Dear colleague,

Your magnetisation data near the Curie point and your heat-capacity data constrain each other. If $\beta$ describes the spontaneous magnetisation, $\delta$ the critical isotherm and $\alpha'$ the zero-field heat capacity below $T_c$, then

$$\alpha'+\beta(1+\delta)\ \ge\ 2 .$$

This is the Griffiths inequality. I derive it from the convexity properties of the free energy, through an intermediate inequality between two measurable integrals that you can apply at a finite distance from $T_c$.

## Conventions and premises

Let $A(T,M)$ be the Helmholtz free energy per unit volume of a ferromagnet of fixed volume. $M$ is the volume-averaged magnetisation along the easy axis, and $H$ is the internal field along the same axis. With $S$ the entropy per unit volume,

$$dA=-S\,dT+\mu_0H\,dM .$$

I write $x=1-T/T_c$, which is positive below $T_c$. The premises hold in a neighbourhood of $T=T_c$, $M=0$.

1. **Convexity in $M$.** At fixed $T$, $A$ is finite, even, differentiable and convex in $M$. Hence $\mu_0H=\partial A/\partial M$ is odd and non-decreasing in $M$.
2. **Concavity in $T$.** At fixed $M$, $A$ is concave in $T$.
3. **Smoothness below $T_c$.** For $T<T_c$ the function $A(T,0)$ is twice continuously differentiable. I write $S_0(T)=-dA(T,0)/dT$ and $C_0(T)=T\,dS_0/dT$, with $C_0>0$ near $T_c$.
4. **Exponents.** Let $M_s(T)$ be the largest $M$ at which $H(T,M)=0$. It is positive below $T_c$, and $H(T_c,M)>0$ for $M>0$. With fixed positive reference values $M_*$, $H_*$, $C_*$, these limits exist and are finite, with $\beta,\delta>0$:

$$\beta=\lim_{x\to0^+}\frac{\ln(M_s/M_*)}{\ln x},\qquad
\delta=\lim_{M\to0^+}\frac{\ln[H(T_c,M)/H_*]}{\ln(M/M_*)},\qquad
\alpha'=-\lim_{x\to0^+}\frac{\ln(C_0/C_*)}{\ln x}.$$

Note the convention for $\alpha'$: it refers to the total heat capacity, not to a singular part left after a background has been subtracted. If $C_0$ tends to a finite positive value at $T_c$, then $\alpha'=0$, whether or not the curve has a cusp there.

## Step 1: the free energy is flat across coexistence

Fix $T<T_c$. Since $H$ is odd in $M$, it vanishes at both $M_s$ and $-M_s$. Since it is non-decreasing, it vanishes everywhere between them. Integrating $\mu_0H=\partial A/\partial M$ gives

$$A(T,M)=A(T,0)\qquad\text{for }|M|\le M_s(T). \tag{1}$$

An even convex function has a minimum at the origin, so at every temperature in the neighbourhood

$$A(T,M)\ge A(T,0). \tag{2}$$

## Step 2: the entropy is also constant across coexistence

Choose $T_1<T_c$ and set $M_1=M_s(T_1)$. Compare two functions of temperature,

$$f(T)=A(T,M_1),\qquad g(T)=A(T,0).$$

By (2), $f\ge g$. By (1), $f(T_1)=g(T_1)$. Thus $f-g$ has a minimum, equal to zero, at $T_1$. Its left derivative there cannot be positive and its right derivative cannot be negative. Because $g$ is differentiable at $T_1$,

$$f'(T_1^-)\le g'(T_1)\le f'(T_1^+).$$

Concavity of $f$ gives the opposite ordering, $f'(T_1^-)\ge f'(T_1^+)$. All three slopes are therefore equal:

$$f'(T_1)=g'(T_1)=-S_0(T_1). \tag{3}$$

This has a direct use in the laboratory. The state reached as $H\to0^+$ has magnetisation $M_s(T)$, and (3) says that its entropy is $S_0(T)$. Its heat capacity at zero field is then $T\,dS_0/dT=C_0$. So the $C_0$ in the definition of $\alpha'$, introduced at $M=0$, is the same function as the zero-field heat capacity.

## Step 3: go up to $T_c$ at fixed magnetisation

A concave function lies on or below its tangent. Take the tangent to $f$ at $T_1$ and evaluate it at $T_c$. With (1) and (3),

$$A(T_c,M_1)\le A(T_1,0)-(T_c-T_1)S_0(T_1).$$

Subtract $A(T_c,0)$ from both sides. A finite concave function is continuous inside its interval, so $A(T,0)$ is continuous at $T_c$ and

$$A(T_1,0)-A(T_c,0)=\int_{T_1}^{T_c}S_0(T)\,dT .$$

The result is

$$A(T_c,M_1)-A(T_c,0)\le\int_{T_1}^{T_c}\big[S_0(T)-S_0(T_1)\big]\,dT. \tag{4}$$

The left side is the magnetic work along the critical isotherm. On the right, write the entropy difference as an integral of $C_0/T'$ and exchange the order of integration, which is allowed because the integrand is non-negative:

$$\int_{T_1}^{T_c}dT\int_{T_1}^{T}\frac{C_0(T')}{T'}\,dT'
=\int_{T_1}^{T_c}\frac{C_0(T')}{T'}\,(T_c-T')\,dT'.$$

Inequality (4) becomes

$$\boxed{\ \int_0^{M_s(T_1)}\mu_0H(T_c,M)\,dM\ \le\ \int_{T_1}^{T_c}\frac{T_c-T}{T}\,C_0(T)\,dT\ } \tag{5}$$

No power law has entered (5). It compares an area under the critical isotherm with a weighted area under the heat-capacity curve.

## Step 4: bound the two integrals

First I need an upper limit on $\alpha'$, so that the integral on the right can be bounded. Concavity of $A(T,0)$ on both sides of $T_c$ means that its slope below $T_c$ is at least the slope of any chord from $T_c$ to a higher temperature. Hence $S_0(T)$ is bounded above as $T\to T_c^-$, and the integral of $C_0/T$ up to $T_c$ is finite. If $\alpha'$ were greater than 1, $C_0$ would exceed a multiple of $x^{-p}$ for some $p>1$ near $T_c$, and that integral would diverge. Therefore $\alpha'\le1$.

Now choose $0<\varepsilon<1$. The definitions of the exponents, together with $\ln x<0$ and $\ln(M/M_*)<0$ close to the critical point, imply that for small enough $x$ and $M$

$$M_s\ge M_*x^{\beta+\varepsilon},\qquad
H(T_c,M)\ge H_*\left(\frac{M}{M_*}\right)^{\delta+\varepsilon},\qquad
C_0\le C_*x^{-\alpha'-\varepsilon}.$$

**Left side of (5).** Let $x$ now belong to $T_1$. Integrating the bound on $H$, then inserting the bound on $M_s$, gives

$$\int_0^{M_1}\mu_0H\,dM\ \ge\ \frac{\mu_0H_*M_*}{\delta+1+\varepsilon}\left(\frac{M_1}{M_*}\right)^{\delta+1+\varepsilon}
\ \ge\ \frac{\mu_0H_*M_*}{\delta+1+\varepsilon}\,x^{(\beta+\varepsilon)(\delta+1+\varepsilon)} .$$

**Right side of (5).** Substitute $T=T_c(1-u)$, so that $(T_c-T)/T=u/(1-u)$. For $x\le1/2$ the factor $1/(1-u)$ is at most 2, and

$$\int_{T_1}^{T_c}\frac{T_c-T}{T}C_0\,dT\ \le\ 2T_cC_*\int_0^x u^{1-\alpha'-\varepsilon}\,du
=\frac{2T_cC_*}{2-\alpha'-\varepsilon}\,x^{2-\alpha'-\varepsilon}.$$

The last integral converges because $\alpha'\le1$ and $\varepsilon<1$ make $2-\alpha'-\varepsilon$ positive.

## Step 5: compare the powers

Inserting both bounds in (5) leaves, with a positive constant $K$ independent of $x$,

$$x^{(\beta+\varepsilon)(\delta+1+\varepsilon)}\le K\,x^{2-\alpha'-\varepsilon}$$

for all sufficiently small $x$. If the exponent on the left were smaller than the one on the right, the ratio of the two powers would grow without bound as $x\to0^+$. Thus

$$(\beta+\varepsilon)(\delta+1+\varepsilon)\ge2-\alpha'-\varepsilon .$$

This holds for every $\varepsilon$ between 0 and 1. Letting $\varepsilon\to0^+$ gives

$$\boxed{\ \alpha'+\beta(1+\delta)\ge2\ }$$

## The number 2 cannot be raised

A Landau free energy shows this. Let $a,b>0$ and $t=(T-T_c)/T_c$. Take

$$A=\tfrac12 a\,t\,M^2+\tfrac14 b\,M^4$$

for $T\ge T_c$, and also for $T<T_c$ when $|M|\ge M_s=\sqrt{ax/b}$. Between $-M_s$ and $M_s$ below $T_c$, take the flat value $A=-a^2t^2/(4b)$.

At fixed $T$ the slope in $M$ is continuous and non-decreasing. At fixed $M$ the slope in $t$ is $-a^2t/(2b)$ inside the flat region, which decreases with $t$, and $aM^2/2$ outside it. At the boundary, where $M^2=ax/b$ and $t=-x$, both equal $a^2x/(2b)$. At $M=0$ the slope falls to zero at $T_c$ and stays there. The convexity premises are therefore met.

Below $T_c$, $C_0/T=a^2/(2bT_c^2)$, so $\alpha'=0$. The other exponents are $\beta=1/2$ and $\delta=3$. Each side of (5) equals $a^2x^2/(4b)$, and

$$\alpha'+\beta(1+\delta)=0+\tfrac12\cdot4=2 .$$

Since equality occurs within the premises, they cannot imply a larger lower bound.

## Numerical illustration: a nickel-like data set

Take a model ferromagnet with the compiled Curie temperature of nickel, 627.5 K (Pajda 2001). The readings below are made up for this exercise, so the exponents and bounds belong to the model and not to nickel. The isotherm is read at the same two magnetisations as the spontaneous curve.

| $T_c-T$ (K) | $M_s(T)$ (A/m) | $H$ at $T_c$ for $M=M_s(T)$ (A/m) |
|---|---|---|
| 6 | 1.2 × 10⁵ | 8.0 × 10⁵ |
| 0.6 | 5.1 × 10⁴ | 1.6 × 10⁴ |

Assume pure power laws through these points, $M_s\propto x^\beta$ and $H(T_c,M)\propto M^\delta$, continued to the critical point. With subscripts 1 and 2 for the two rows,

$$\beta=\frac{\ln(M_1/M_2)}{\ln(x_1/x_2)},\qquad \delta=\frac{\ln(H_1/H_2)}{\ln(M_1/M_2)} .$$

These give $\beta$ = 0.372 and $\delta$ = 4.57, hence $\beta(1+\delta)$ = 2.07. The Griffiths inequality then requires $\alpha'$ to be at least −0.071. A heat capacity with a finite positive limit, $\alpha'=0$, is allowed.

You can turn this into a check on the isotherm fit. For $\alpha'=0$ and the same $\beta$, the inequality reads $\delta\ge2/\beta-1$, which is 4.38 here. The fitted $\delta$ passes. A fitted value below that threshold would be incompatible with a finite positive limit of the heat capacity.

Inequality (5) also fixes a scale for the heat capacity itself. Define its mean $\bar C$ between $T_1$ and $T_c$ with the weight $(T_c-T)/T$. The integral of the weight is $T_c\ln(T_c/T_1)-(T_c-T_1)$, and the power-law isotherm gives the work $\mu_0H_1M_1/(\delta+1)$. Therefore

$$\bar C\ \ge\ \frac{\mu_0H_1M_1/(\delta+1)}{T_c\ln(T_c/T_1)-(T_c-T_1)} .$$

For the first row the work is 2.17 × 10⁴ J/m³, and $\bar C$ must be at least 7.50 × 10⁵ J/(m³ K). The second row, treated in the same way, requires at least 6.41 × 10⁵ J/(m³ K).

The lower bound decreases towards $T_c$, as the exponents demand: the work varies as $x^{\beta(1+\delta)}$, while the integrated weight approaches $T_cx^2/2$. Had $\beta(1+\delta)$ been less than 2, the bound would have grown without limit as $x\to0^+$, and the magnetic data alone would have required the zero-field heat capacity to diverge.

The distance $T_c-T_1$ is varied in the plot of the lower bound on $\bar C$, with $T_c$, $\beta$ and the first row of the table held fixed. One curve uses the fitted $\delta$; the other replaces $H_2$ by a made-up 2.4 × 10⁴ A/m, which lowers $\beta(1+\delta)$ to 1.89. Towards $T_c$ the first bound falls slowly, while the second rises.

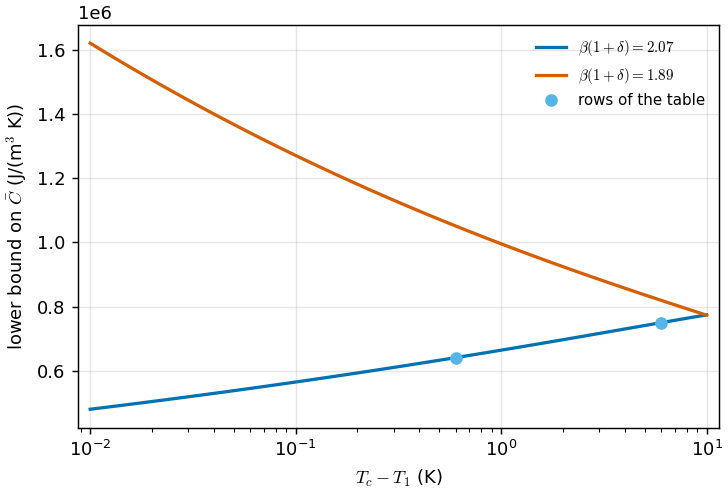

